To correct the mean electrode potential during copper plating at nearly uniform current, one needs the ohmic resistance for uniform current, $R_u$. An impedance analyser instead gives the real part of the total impedance, $\mathrm{Re}\,Z$, at a frequency that the user must choose. We calculated this quantity for smooth disks in an acid copper sulfate bath to find where the reading can stand in for $R_u$.

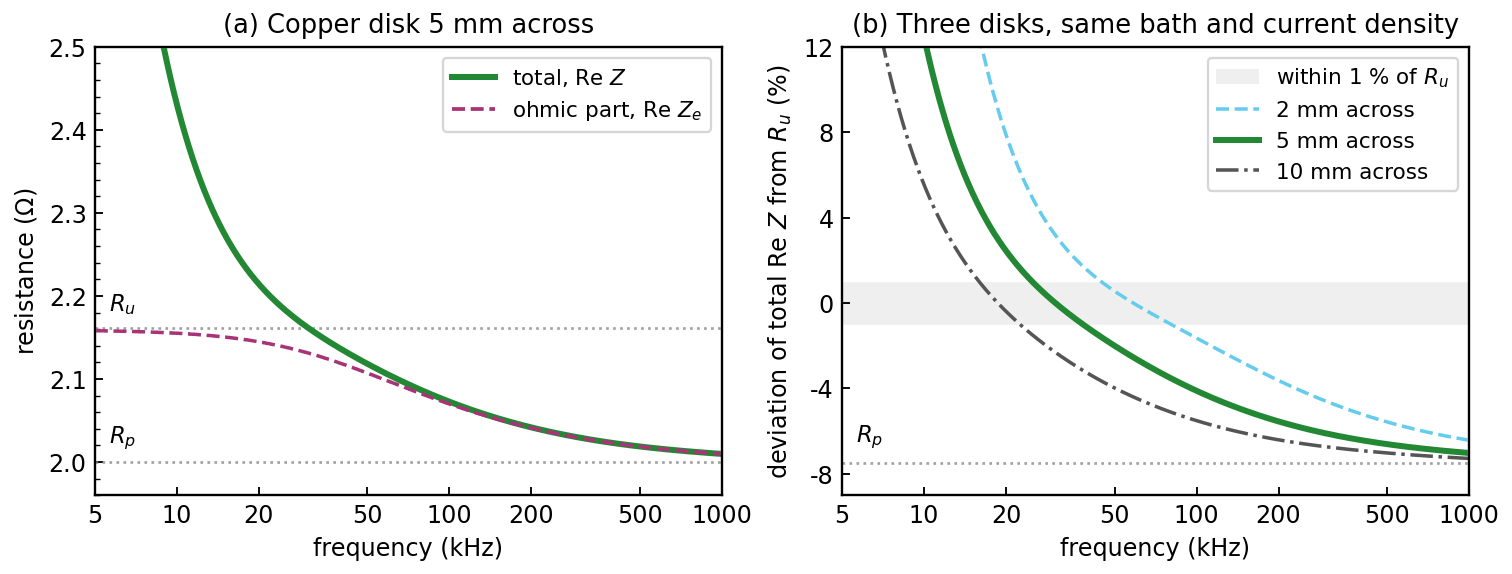

**Figure 1.** Calculated resistance of copper disks set flush in a large insulating plane, with a distant counter electrode. (a) Total $\mathrm{Re}\,Z$ and its ohmic part $\mathrm{Re}\,Z_e$ for a 5 mm disk. Dotted lines mark $R_u$ and the primary resistance $R_p$, for which the solution next to the disk is an equipotential. (b) Deviation of $\mathrm{Re}\,Z$ from $R_u$ for three diameters; the band marks ±1 %. Typical bath values are assumed: conductivity 0.5 S/cm, steady current density 10 mA/cm² and an ideal, uniform double-layer capacitance of 30 µF/cm². Concentration gradients are neglected.

For the 5 mm disk, the suitable setting is about 30 kHz, where the solid curve in Fig. 1a crosses the $R_u$ line. There is no plateau at this point, because the match comes from two opposite errors. At 30 kHz the dashed ohmic curve has already dropped to about 2.13 Ω, some 0.03 Ω below $R_u$, and the resistance left over from the interface makes up the difference. Both errors have the same origin. As frequency rises, the double layer carries more of the alternating current. This removes the interfacial resistance from the reading, but it also lets the current crowd towards the rim, which takes the ohmic part down to $R_p$. Raising the frequency until the reading levels off would therefore deliver $R_p$, the wrong resistance for this purpose.

The setting must be chosen anew for each disk. In Fig. 1b, the frequency to use is the one at which the curve for the chosen diameter crosses zero, and its stretch inside the grey band gives the tolerance. No vertical line meets two of the curves within the band, so a single fixed frequency cannot serve any two of these disks to 1 %.

The capacitance matters as much as the frequency, since the two enter the model only as a product. With 60 µF/cm² and an unchanged charge-transfer resistance, every curve would keep its shape and move to half the frequency; the 5 mm disk would then call for about 15 kHz. The capacitance should thus be measured before the frequency is set.